# Density fluctuations and the percolation density of your Si/SiGe wafers

Dear colleague,

The charges at your gate oxide print a density pattern onto the electron layer below. For $n_i$ random elementary charges per area at distance $d$ from a perfectly screening layer, the rms density fluctuation and the percolation density are

$$
\sigma=\frac{1}{d}\sqrt{\frac{n_i}{8\pi}},\qquad n_p=C\,\frac{\sqrt{n_i}}{d},
$$

where $C$ is a pure number. Below I derive both relations twice, list what each route assumes, and then apply them to wafers with an old and a new oxide.

**Model and conventions.** The electrons form a thin layer at $z=0$ with mean number density $n$. The charges, $+e$ each with $e>0$, sit at independent, uniformly distributed positions in the plane $z=d$. The permittivity is $\varepsilon$ everywhere, and the gate is far away; the last section brings it close. Local electron density is $N(\mathbf r)=n+\delta n(\mathbf r)$. Screening is *perfect* if the layer is an equipotential, and *linear* if $\delta n$ is allowed any value, even one that makes $N$ negative. The percolation density $n_p$ is the mean density at which the region with $N>0$ stops spanning the layer.

## Route 1: image charges and a sum over random positions

**One charge.** Place $+e$ at height $d$ above the grounded plane. An image $-e$ at $z=-d$ makes the potential vanish at $z=0$, so for $z>0$

$$
\phi=\frac{e}{4\pi\varepsilon}\left[\frac{1}{\sqrt{r^2+(z-d)^2}}-\frac{1}{\sqrt{r^2+(z+d)^2}}\right],
$$

and $\phi=0$ for $z<0$. The jump of the normal field gives the sheet charge:

$$
-\varepsilon\left.\frac{\partial\phi}{\partial z}\right|_{z=0^+}=-\frac{e\,d}{2\pi(r^2+d^2)^{3/2}} .
$$

Each charge therefore attracts the electron density

$$
g(r)=\frac{d}{2\pi(r^2+d^2)^{3/2}},\qquad \int g\,d^2r=1 .
$$

**Many charges.** Put $M=n_iA$ charges on a large area $A$. At a fixed point the induced density is a sum of $M$ independent terms $g(|\mathbf r-\mathbf r_j|)$. Its mean is $(M/A)\int g\,d^2r=n_i$, which is counted in $n$. Its variance is

$$
M\left[\frac1A\int g^2d^2r-\frac{1}{A^2}\left(\int g\,d^2r\right)^2\right]\;\longrightarrow\; n_i\int g^2\,d^2r\qquad(A\to\infty).
$$

With $u=r^2+d^2$ and $d^2r\to\pi\,du$,

$$
\sigma^2=n_i\,\frac{d^2}{4\pi^2}\,\pi\int_{d^2}^{\infty}\frac{du}{u^3}
=\frac{n_i d^2}{4\pi}\cdot\frac{1}{2d^4}=\frac{n_i}{8\pi d^2}.
$$

This is the first relation. For $d=$ 40 nm and an assumed $n_i=$ 10¹² cm$^{-2}$, it gives $\sigma=$ 4.99 × 10¹⁰ cm$^{-2}$.

**From fluctuation to breakdown.** The cumulant of order $m$ of the induced density is $n_i\int g^m d^2r$, which is proportional to $n_i d^{2-2m}$. Divided by $\sigma^m$, it scales as $(n_id^2)^{1-m/2}$. All cumulants beyond the second thus vanish in these units for $n_id^2\to\infty$, and $\delta n$ becomes Gaussian. The third one, the skewness, is

$$
\frac{4\sqrt2}{7\sqrt\pi}\,\frac{1}{d\sqrt{n_i}},
$$

or 0.114 for the numbers above.

In the Gaussian limit, linear screening demands a negative electron density on the area fraction

$$
f=\frac12\,\mathrm{erfc}\!\left(\frac{n}{\sqrt2\,\sigma}\right).
$$

Electrons cannot supply it, so on that fraction the linear solution is inadmissible. At $n=\sigma$ the fraction is 15.9 percent. It depends on $n$ through $n/\sigma$ alone. If the layer loses its connection when $f$ reaches a fixed value $f_c<1/2$, then $n/\sigma$ has a fixed value $\beta$ there, and

$$
n_p=\beta\sigma=\frac{\beta}{\sqrt{8\pi}}\,\frac{\sqrt{n_i}}{d}.
$$

This is the second relation, with $C=\beta/\sqrt{8\pi}$. The route fixes the scaling and leaves the number $\beta$ open.

## Route 2: minimum energy and rescaling

This route uses no image charge. It starts from the energy of the electron layer in the field of the charges, whose areal number density is $\rho(\mathbf r)=n_i+\delta\rho(\mathbf r)$:

$$
\begin{aligned}
U={}&\frac12\iint\frac{e^2\,\delta n(\mathbf r)\,\delta n(\mathbf r')}{4\pi\varepsilon|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'
-\iint\frac{e^2\,\delta n(\mathbf r)\,\delta\rho(\mathbf r')}{4\pi\varepsilon\sqrt{|\mathbf r-\mathbf r'|^2+d^2}}\,d^2r\,d^2r'\\
&+\frac{1}{2D}\int\delta n^2\,d^2r .
\end{aligned}
$$

The last term is the local cost of compressing the electrons, with $D=\partial n/\partial\mu$ and $\mu$ the chemical potential.

**Linear response.** I use $f_{\mathbf q}=\int f(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^2r$. The two-dimensional transform of $1/(4\pi\varepsilon\sqrt{r^2+z^2})$ is $e^{-q|z|}/(2\varepsilon q)$. Setting the derivative of $U$ with respect to $\delta n_{\mathbf q}^*$ to zero gives, for $q\neq0$,

$$
\left(\frac{e^2}{2\varepsilon q}+\frac1D\right)\delta n_{\mathbf q}=\frac{e^2}{2\varepsilon q}\,e^{-qd}\,\delta\rho_{\mathbf q},
$$

and hence

$$
\delta n_{\mathbf q}=\frac{q_s}{q+q_s}\,e^{-qd}\,\delta\rho_{\mathbf q},\qquad q_s=\frac{e^2D}{2\varepsilon}.
$$

Perfect screening is the limit $q_sd\to\infty$, where the prefactor tends to 1 and $\varepsilon$ drops out.

Independent positions give $\langle|\delta\rho_{\mathbf q}|^2\rangle=n_iA$ for $q\neq0$. Therefore

$$
\sigma^2=\int\frac{d^2q}{(2\pi)^2}\,n_i e^{-2qd}
=\frac{n_i}{2\pi}\int_0^\infty q\,e^{-2qd}\,dq=\frac{n_i}{2\pi}\cdot\frac{1}{4d^2}=\frac{n_i}{8\pi d^2},
$$

in agreement with Route 1.

**The cost of finite $q_s$.** With $x=qd$ and $s=q_sd$, the variance acquires the factor

$$
4\int_0^\infty x\,e^{-2x}\left(\frac{s}{s+x}\right)^2dx .
$$

For a model layer of free electrons, $D=g_0m/(2\pi\hbar^2)$. I assume a total spin and valley degeneracy $g_0=$ 4 and a mass $m$ of 0.2 electron masses. For the dielectric constant of the whole semiconductor stack I take 11.7, the compiled 300 K value for silicon (Ioffe Institute), carried over to low temperature as a premise. Then $q_sd=$ 51.7, and $\sigma$ falls below its perfect-screening value by 1.9 percent.

**Nonlinear screening.** To reach percolation, keep the same energy with $D\to\infty$, but minimise it under the true constraint $N(\mathbf r)\ge0$ at fixed mean $n$. Measure lengths in $d$ and densities in $\sqrt{n_i}/d$:

$$
\mathbf r=d\,\mathbf x,\qquad N=\frac{\sqrt{n_i}}{d}\,\nu(\mathbf x),\qquad \delta\rho=\frac{\sqrt{n_i}}{d}\,w(\mathbf x).
$$

The correlation of the charges becomes parameter-free:

$$
\langle\delta\rho(\mathbf r)\delta\rho(\mathbf r')\rangle=n_i\,\delta(\mathbf r-\mathbf r')=\frac{n_i}{d^2}\,\delta(\mathbf x-\mathbf x')
\quad\Rightarrow\quad\langle w(\mathbf x)w(\mathbf x')\rangle=\delta(\mathbf x-\mathbf x').
$$

In the energy, two densities contribute $n_i/d^2$, two area elements $d^4$, and the Coulomb kernel $1/d$. With $\bar\nu$ the mean of $\nu$,

$$
U=\frac{e^2n_id}{4\pi\varepsilon}\left[\frac12\iint\frac{(\nu-\bar\nu)(\nu'-\bar\nu)}{|\mathbf x-\mathbf x'|}\,d^2x\,d^2x'-\iint\frac{(\nu-\bar\nu)\,w'}{\sqrt{|\mathbf x-\mathbf x'|^2+1}}\,d^2x\,d^2x'\right].
$$

The prefactor does not affect the position of the minimum. For $n_id^2\to\infty$, many charges lie in each area $d^2$, and $w$ acts as Gaussian white noise of unit strength. The remaining conditions are $\nu\ge0$ and

$$
\bar\nu=\frac{n\,d}{\sqrt{n_i}} .
$$

The statistics of the pattern, including whether the region $\nu>0$ spans the layer, thus depend on $\bar\nu$ alone. If the connection is lost at $\bar\nu=C$, then

$$
n_p=C\,\frac{\sqrt{n_i}}{d}.
$$

This derivation of the scaling never extends the linear solution into the depleted regions.

## What each route assumes

**Both routes** take a thin electron layer, charges in one plane at distance $d$, a distant gate, and classical electrostatics with a uniform permittivity. The uniform permittivity gives Route 1 its single image charge and Route 2 its Coulomb kernels, hence the factor $e^{-qd}$. Both identify the loss of conduction with the loss of a connected region $N>0$. Charges of both signs can be admitted: a charge $-e$ contributes $-g$, whose square is the same, so $n_i$ in $\sigma$ then counts all charges regardless of sign.

**Route 1** assumes in addition:

- an equipotential layer from the start;
- independent positions, so that the variances of single charges add;
- $n_id^2\to\infty$ for the Gaussian form of $f$, though not for $\sigma$ itself;
- a connection that is lost at a fixed fraction $f_c$ of the *linear* solution.

**Route 2** assumes in addition:

- a local, density-independent compressibility $D$ in the linear part, with perfect screening as the limit $q_sd\to\infty$;
- a flat charge spectrum. If the positions are correlated, with $\langle|\delta\rho_{\mathbf q}|^2\rangle=n_iA\,S(q)$, the factor $S(q)$ enters the integral for $\sigma^2$;
- a layer that settles into the minimum of $U$ under $N\ge0$, with $D\to\infty$ and $n_id^2\to\infty$;
- a threshold at a finite, nonzero value of $\bar\nu$.

The last assumption of Route 1 is a criterion placed on a solution that has already failed. Route 2 replaces it by a constrained minimum and needs just the existence of a threshold.

## Comparing the old and the new oxide

**Same oxide geometry.** Suppose the new oxide has the thickness and permittivity of the old one, and $d$ is unchanged. A gate at fixed potential and a permittivity step at the oxide change the kernels in $U$, but in units of $d$ these kernels are the same for both wafers. The rescaling then goes through with one common constant $C$, and

$$
\frac{n_i^{\rm new}}{n_i^{\rm old}}=\left(\frac{n_p^{\rm new}}{n_p^{\rm old}}\right)^2 .
$$

Take made-up readings $n_p^{\rm old}=$ 7 × 10¹⁰ cm$^{-2}$ and $n_p^{\rm new}=$ 5 × 10¹⁰ cm$^{-2}$. The ratio of charge densities is 0.510: the new oxide would carry less charge.

**Different permittivity.** Now let the charges sit at the interface between semiconductor ($\varepsilon_s$) and oxide ($\varepsilon_o$, thickness $t$), with a metal gate on top. For a charge pattern of wave number $q$, the potential is $a\sinh qz$ in the semiconductor and $b\sinh q(d+t-z)$ in the oxide, so that it vanishes at both the layer and the gate. Continuity and the field jump at $z=d$ require

$$
a\sinh qd=b\sinh qt,\qquad
\varepsilon_sq\,a\cosh qd+\varepsilon_oq\,b\cosh qt=e\,\delta\rho_{\mathbf q}.
$$

The electron density attracted is $\delta n_{\mathbf q}=\varepsilon_sq\,a/e=G\,\delta\rho_{\mathbf q}$, with

$$
G=\frac{1}{\cosh qd+(\varepsilon_o/\varepsilon_s)\sinh qd\,\coth qt}.
$$

For $\varepsilon_o=\varepsilon_s$ and $t\to\infty$ this returns $e^{-qd}$. In general,

$$
\sigma^2=K\,\frac{n_i}{8\pi d^2},\qquad K=4\int_0^\infty x\,G^2\,dx,\qquad x=qd .
$$

Let both model oxides be 10 nm thick, with assumed dielectric constants 4 (old) and 9 (new). The semiconductor keeps the value used above. Then $K_{\rm old}=$ 0.714 and $K_{\rm new}=$ 0.282: the same charges disturb the electrons less under the new oxide, because the gate takes up more of their field.

With the criterion of Route 1, $n_p=\beta\sigma$ and the same $\beta$ for both stacks,

$$
\frac{n_i^{\rm new}}{n_i^{\rm old}}=\left(\frac{n_p^{\rm new}}{n_p^{\rm old}}\right)^2\frac{K_{\rm old}}{K_{\rm new}},
$$

which is 1.29 for the same two readings. The conclusion is reversed: in this model the new oxide carries more charge, although its percolation density is lower. So before you read a drop in $n_p$ as a cleaner interface, put the thickness and permittivity of each oxide into $K$.

The ratio $n_i^{\rm new}/n_i^{\rm old}$ is plotted against the dielectric constant of the new oxide, for the same two readings, with the old oxide at 4, the semiconductor at 11.7, both oxides 10 nm thick and $d=$ 40 nm. It equals the uncorrected 0.510 where the two oxides have the same dielectric constant, and rises as that of the new oxide increases. It passes 1, where both oxides carry equal charge, before the new oxide reaches its assumed value of 9.

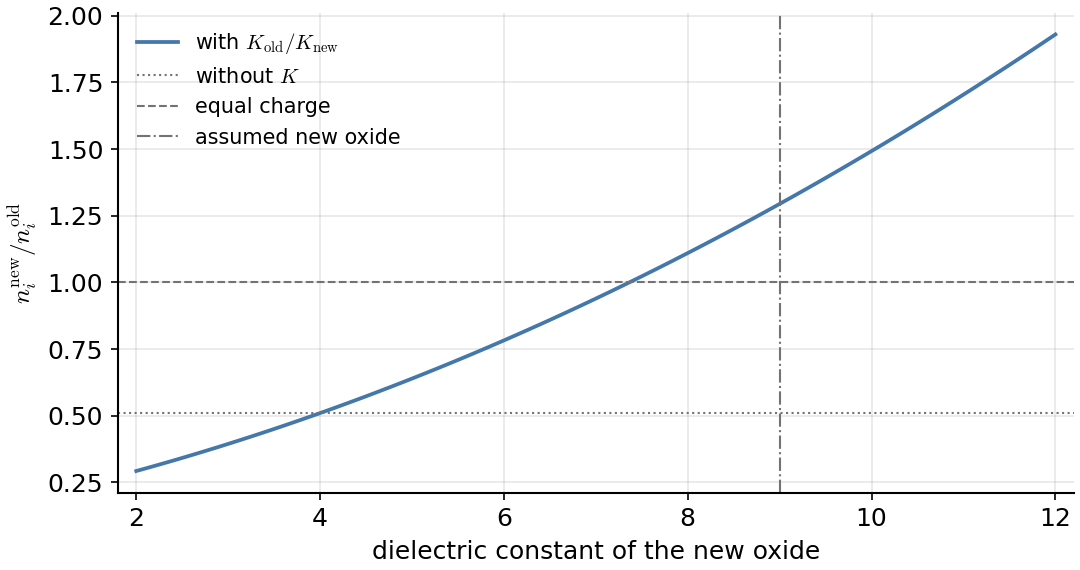

